## Question

I have a flat chamber filled with ammonia. Its vapour core is a gap 0.5 mm high and works at 290 K. I would like to replace the core by a solid slab in a thermal model. Which conductivity $k_v$ must the slab have, and how does it follow from the properties of the vapour?

## Answer

For laminar saturated vapour in a gap of height $d$,

$$
k_v=\frac{\rho_v^2\,h_{fg}^2\,d^2}{12\,\mu_v\,T}.
$$

Here $\rho_v$ is the vapour density, $h_{fg}$ the latent heat per unit mass, $\mu_v$ the dynamic viscosity of the vapour and $T$ the absolute temperature. Three relations are needed: the saturation curve ties the temperature gradient to a pressure gradient, viscous flow ties the pressure gradient to a mass flow, and the latent heat turns the mass flow into a heat flow.

### Premises and conventions

The coordinate $x$ runs along the chamber from the heated to the cooled end, and $z$ runs across the core from $0$ to $d$. The chamber has width $w$ and is heated and cooled uniformly over that width, so nothing depends on the third coordinate. Mass and heat flows are counted positive towards $+x$. The heat flux $q$ is the heat flow divided by the cross-section $wd$ of the vapour core.

1. The state is steady and the chamber is closed. Vapour flows towards $+x$ and liquid returns through the wick.
2. The vapour is saturated everywhere. Its temperature and pressure lie on the saturation curve of a flat liquid surface.
3. The flow is laminar and the vapour is Newtonian, with density and viscosity uniform across the gap. The pressure depends on $x$ alone.
4. Inertia, gravity and second derivatives along $x$ are dropped from the momentum balance. The effect of the side walls is dropped too.
5. The vapour velocity along $x$ vanishes at both faces of the core.
6. At each $x$ the liquid has the temperature of the vapour and the enthalpy of saturated liquid. Kinetic and potential energy are dropped from the energy balance.
7. The specific volume of the liquid is neglected beside that of the vapour.

Ordinary conduction through vapour, wick and walls is a set of parallel paths. It is not part of $k_v$, which describes the transport by vapour flow.

### Step 1: from temperature gradient to pressure gradient

Let $g$, $s$, $v$ and $h$ be the Gibbs energy, entropy, volume and enthalpy per unit mass, with index $l$ for liquid and $v$ for vapour. Coexistence requires

$$
g_l(T,p)=g_v(T,p).
$$

Since this equality holds all along the saturation curve, the changes of both sides along the curve are equal as well. With $dg=-s\,dT+v\,dp$ for each phase,

$$
-s_l\,dT+v_l\,dp=-s_v\,dT+v_v\,dp,
$$

and therefore

$$
\frac{dp}{dT}=\frac{s_v-s_l}{v_v-v_l}.
$$

Because $g=h-Ts$ has the same value in both phases, $h_v-h_l=T(s_v-s_l)$. The left side is the latent heat $h_{fg}$, so

$$
\frac{dp}{dT}=\frac{h_{fg}}{T\,(v_v-v_l)}.
$$

This is the Clapeyron equation. Premise 7 replaces $v_v-v_l$ by $v_v=1/\rho_v$:

$$
\frac{dp}{dT}=\frac{\rho_v h_{fg}}{T}.
$$

No ideal-gas law has been used. By premise 2 the vapour follows this curve from one position to the next, and the chain rule gives

$$
\frac{dp}{dx}=\frac{\rho_v h_{fg}}{T}\,\frac{dT}{dx}. \tag{1}
$$

### Step 2: from pressure gradient to mass flow

Under premises 3 and 4 the momentum balance along $x$ contains the pressure gradient and the viscous force:

$$
\mu_v\,\frac{d^2u}{dz^2}=\frac{dp}{dx}.
$$

The right side does not depend on $z$. Two integrations give

$$
u(z)=\frac{1}{2\mu_v}\frac{dp}{dx}\,z^2+Az+B.
$$

The condition $u(0)=0$ sets $B=0$, and $u(d)=0$ sets $A=-\dfrac{d}{2\mu_v}\dfrac{dp}{dx}$. Hence

$$
u(z)=-\frac{1}{2\mu_v}\frac{dp}{dx}\,z(d-z).
$$

The velocity is positive where the pressure falls with $x$. Since

$$
\int_0^d z(d-z)\,dz=\frac{d^3}{2}-\frac{d^3}{3}=\frac{d^3}{6},
$$

the mean velocity is

$$
\bar u=\frac1d\int_0^d u\,dz=-\frac{d^2}{12\mu_v}\frac{dp}{dx}, \tag{2}
$$

and the vapour mass flow per unit width is $\dot m'=\rho_v\bar u\,d$.

### Step 3: from mass flow to heat flow

Cut the whole chamber by a plane at fixed $x$. In a steady state the mass on either side of the plane is constant, so the liquid must carry $\dot m'$ back towards $-x$. The enthalpy flow includes the work done by pressure at the plane. Per unit width, the two streams together transport

$$
\dot m'h_v-\dot m'h_l=\dot m'h_{fg}.
$$

The difference of the two enthalpies enters because of the returning liquid, and this makes the result independent of the zero chosen for enthalpy. Dividing by $d$ gives the heat flux referred to the vapour core:

$$
q=\rho_v h_{fg}\,\bar u. \tag{3}
$$

### Step 4: the conductivity

Insert (2) into (3), and then (1):

$$
q=-\frac{\rho_v h_{fg}d^2}{12\mu_v}\frac{dp}{dx}
=-\frac{\rho_v h_{fg}d^2}{12\mu_v}\cdot\frac{\rho_v h_{fg}}{T}\,\frac{dT}{dx}.
$$

This has the form of Fourier's law, $q=-k_v\,dT/dx$, with

$$
\boxed{k_v=\frac{\rho_v^2h_{fg}^2d^2}{12\mu_vT}}
$$

The product $\rho_vh_{fg}$ appears squared because it enters twice: once as the latent heat carried per unit volume of vapour, and once in the slope of the saturation curve.

The units agree. The product $\rho_vh_{fg}$ is an energy per volume, which is also a pressure. Thus $(\rho_vh_{fg})^2d^2/(\mu_vT)$ has the unit

$$
\frac{\mathrm{Pa}\cdot(\mathrm{J/m^3})\cdot\mathrm{m^2}}{\mathrm{Pa\,s\cdot K}}=\mathrm{\frac{W}{m\,K}}.
$$

At fixed fluid properties, doubling the gap multiplies $k_v$ by 4. The heat flow per unit width at a given temperature gradient is proportional to $k_vd$, and so it grows by a factor of 8. The slab's conductivity therefore belongs to one gap height and must be recalculated when $d$ changes.

### A check through entropy production

A solid with conductivity $k_v$ produces entropy per unit volume at the rate

$$
q\,\frac{d}{dx}\!\left(\frac1T\right)=\frac{k_v}{T^2}\left(\frac{dT}{dx}\right)^2.
$$

In the vapour core, the corresponding source is viscous friction. Its dissipation per unit volume, averaged over the gap, is

$$
\Phi=\frac1d\int_0^d\mu_v\left(\frac{du}{dz}\right)^2dz
=\frac{d^2}{12\mu_v}\left(\frac{dp}{dx}\right)^2.
$$

With (1) this becomes

$$
\Phi=\frac{d^2}{12\mu_v}\,\frac{\rho_v^2h_{fg}^2}{T^2}\left(\frac{dT}{dx}\right)^2
=\frac{k_v}{T}\left(\frac{dT}{dx}\right)^2.
$$

Hence $\Phi/T$ equals the entropy production of the equivalent solid. The thermal resistance of the core is the viscous resistance of the vapour, expressed through the saturation curve.

### What the liquid volume changes

If the full Clapeyron slope is kept in Step 1, with the other steps unchanged, then $v_v-v_l=(1-\rho_v/\rho_l)/\rho_v$, where $\rho_l$ is the liquid density. The conductivity becomes

$$
k_v^{\rm slope}=\frac{k_v}{1-\rho_v/\rho_l}.
$$

The boxed result is its limit for $\rho_v/\rho_l\to0$.

### Temperature drop along a chamber

Let a total power $Q$ enter uniformly over a heated length $L_e$, pass through a section of length $L_a$ without exchange at the walls, and leave uniformly over a cooled length $L_c$. All of it is assigned to the vapour path. The heat flux in the core rises linearly from zero to

$$
q_a=\frac{Q}{wd},
$$

stays at $q_a$, and falls linearly to zero. With fluid properties taken as uniform along the chamber, integration of $-dT/dx=q/k_v$ gives

$$
\Delta T=\frac{q_a}{k_v}\left(\frac{L_e}{2}+L_a+\frac{L_c}{2}\right). \tag{4}
$$

The halves are the areas under the two linear ramps. This $\Delta T$ belongs to the vapour core and excludes the drops across walls and wick.

The dropped inertia can be estimated with the parabolic profile retained. For that profile,

$$
\int_0^d u^2\,dz=\frac65\,\bar u^2d,
$$

and the two faces together exert the friction $12\mu_v\bar u/d$ per unit area of the chamber plane. Vapour enters and leaves through the faces without momentum along $x$. The momentum balance over the gap is then

$$
-d\,\frac{dp}{dx}=\frac{12\mu_v\bar u}{d}+\frac{d}{dx}\left(\frac65\,\rho_v\bar u^2d\right).
$$

In the heated section $\bar u=\bar u_a x/L_e$, where $\bar u_a=q_a/(\rho_vh_{fg})$ is the mean velocity in the middle section. The ratio of the inertial term to the friction term is

$$
\chi_e=\frac{\rho_v\bar u_ad^2}{5\mu_vL_e}. \tag{5}
$$

In the cooled section the velocity falls, and the ratio is $-\rho_v\bar u_ad^2/(5\mu_vL_c)$. In the middle section it is zero. Integrated from end to end, the inertial term vanishes because $\bar u=0$ at both ends. Within this estimate, inertia shifts pressure between the sections but leaves the total pressure drop, and with it (4), unchanged.

### Numerical illustration

Take the core of the question, with $d=$ 0.5 mm and $T=$ 290 K. The fluid is a model fluid standing in for ammonia, with these assumed properties:

| Assumed property | Value |
|---|---|
| vapour density $\rho_v$ | 6 kg/m³ |
| liquid density $\rho_l$ | 600 kg/m³ |
| latent heat $h_{fg}$ | 1.2 × 10⁶ J/kg |
| vapour viscosity $\mu_v$ | 10⁻⁵ Pa s |

The numbers below are results for this model fluid. The boxed formula gives

$k_v=$ 3.72 × 10⁸ W/(m K).

Keeping the liquid volume in the Clapeyron slope would raise this by 1.01 percent.

The conductivity $k_v$ of the equivalent slab is plotted against the gap height $d$, with the temperature held at 290 K and the fluid properties at their values in the table. The curve is a parabola through the origin: from the marked gap of 0.5 mm to one twice as high, $k_v$ rises fourfold, to 1.49 × 10⁹ W/(m K).

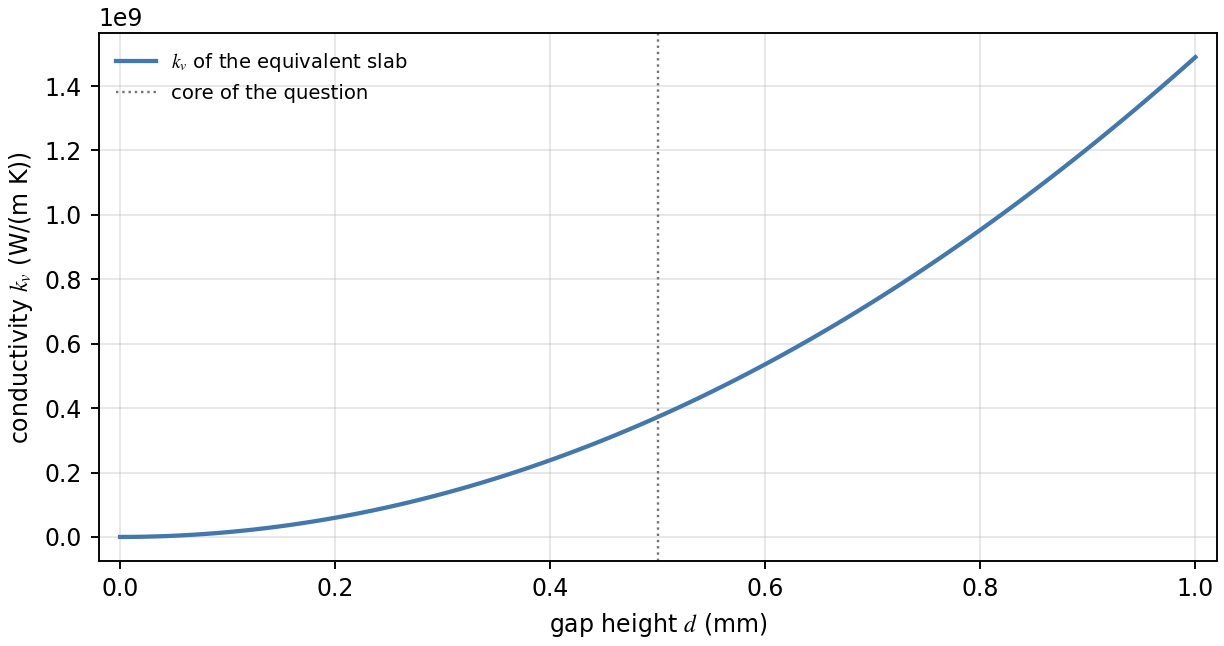

Now let the chamber be 50 mm wide and carry $Q=$ 5 W, with $L_e=$ 30 mm, $L_a=$ 40 mm and $L_c=$ 30 mm. Then:

- The flux in the middle section is $q_a=$ 2.00 × 10⁵ W/m².
- The mean vapour velocity there is $\bar u_a=$ 0.0278 m/s.
- The inertia ratio (5) is $\chi_e=$ 0.0278.
- The effective length in (4) is 70 mm.
- The temperature drop along the vapour core is $\Delta T=$ 3.76 × 10⁻⁵ K.

The same drop follows without $k_v$. Equation (2), integrated over the effective length, gives a pressure drop of 0.933 Pa. Divided by the saturation slope $\rho_vh_{fg}/T=$ 2.48 × 10⁴ Pa/K, it gives 3.76 × 10⁻⁵ K.

For the thermal model of this chamber, the core is thus a slab 0.5 mm thick with a conductivity along the chamber of **3.72 × 10⁸ W/(m K)**.